In helium, two electrons can lower their energy by both taking on angular momentum $l$; call the contribution $E_l$, here calculated to second order in their repulsion. The $l$-th multipole of that repulsion contains $(r_</r_>)^l$, the smaller radius over the larger, so it acts mainly where the radii nearly agree. One quantity is an energy, the other a length. To connect them, cancel the dependence on $l$ that has other causes than this length, and plot what is left against the length.

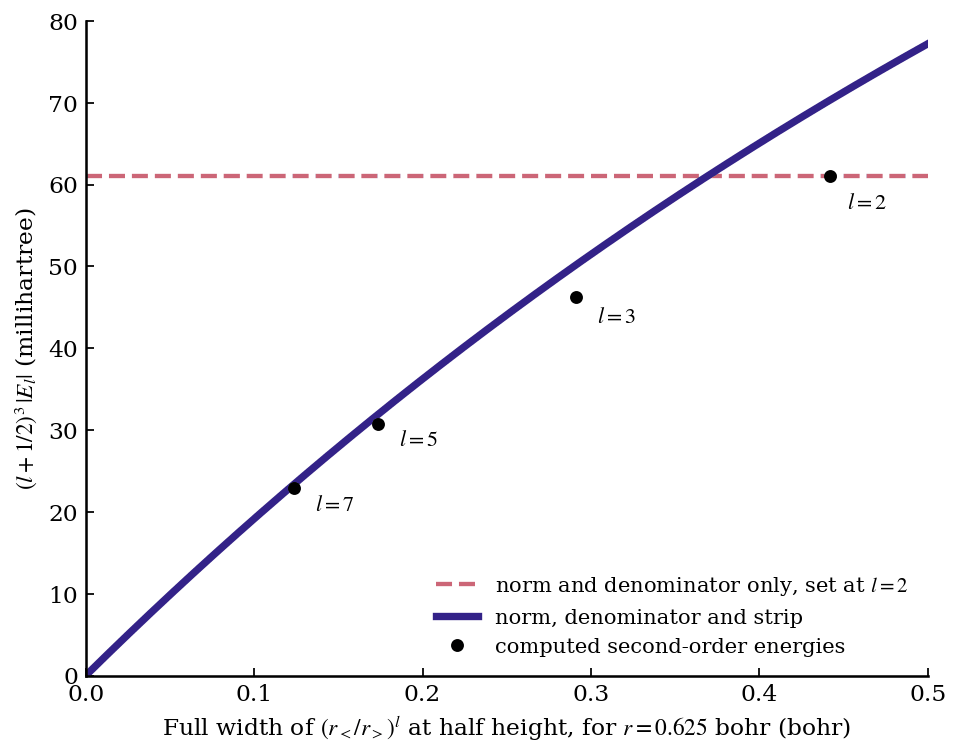

**1. Ask what the vertical axis has removed.** Angular averaging supplies one inverse power of $l+\tfrac12$, and the energy denominator two more. Multiplying by $(l+\tfrac12)^3$ cancels all three. If nothing else mattered, the points would follow the dashed line. Its height was set at $l=2$, so only the other points test it.

**2. Follow the points towards zero width.** High $l$ lies on the left. The points descend towards the origin along the solid curve, the large-$l$ prediction, which has no fitted constant. The missing factor is the narrowing strip of nearly equal radii: less room, less energy.

**3. Test for proportionality.** From $l=3$ to $l=7$ the width shrinks by a factor of about 2.4. Read the two heights and form their ratio: it is smaller. Most of the difference is bookkeeping. The width goes nearly as $1/l$, but the strip's contribution to the energy goes as $1/(l+\tfrac12)$, which changes by only $7.5/3.5\approx2.1$. This half unit is also what bends the solid curve.

**4. Read the remaining gap separately.** At $l=2$, divide the point's height by that of the curve directly above it. The shortfall from one is the error of the large-$l$ prediction, relative to that prediction. Repeat at $l=7$, and little remains.

The bend and the gap thus mean different things: the bend belongs to the choice of horizontal axis, the gap to the physics at finite $l$. The heights themselves belong to second order; with all orders included, the energies for $l=5$ and $l=7$ are a little under half as large.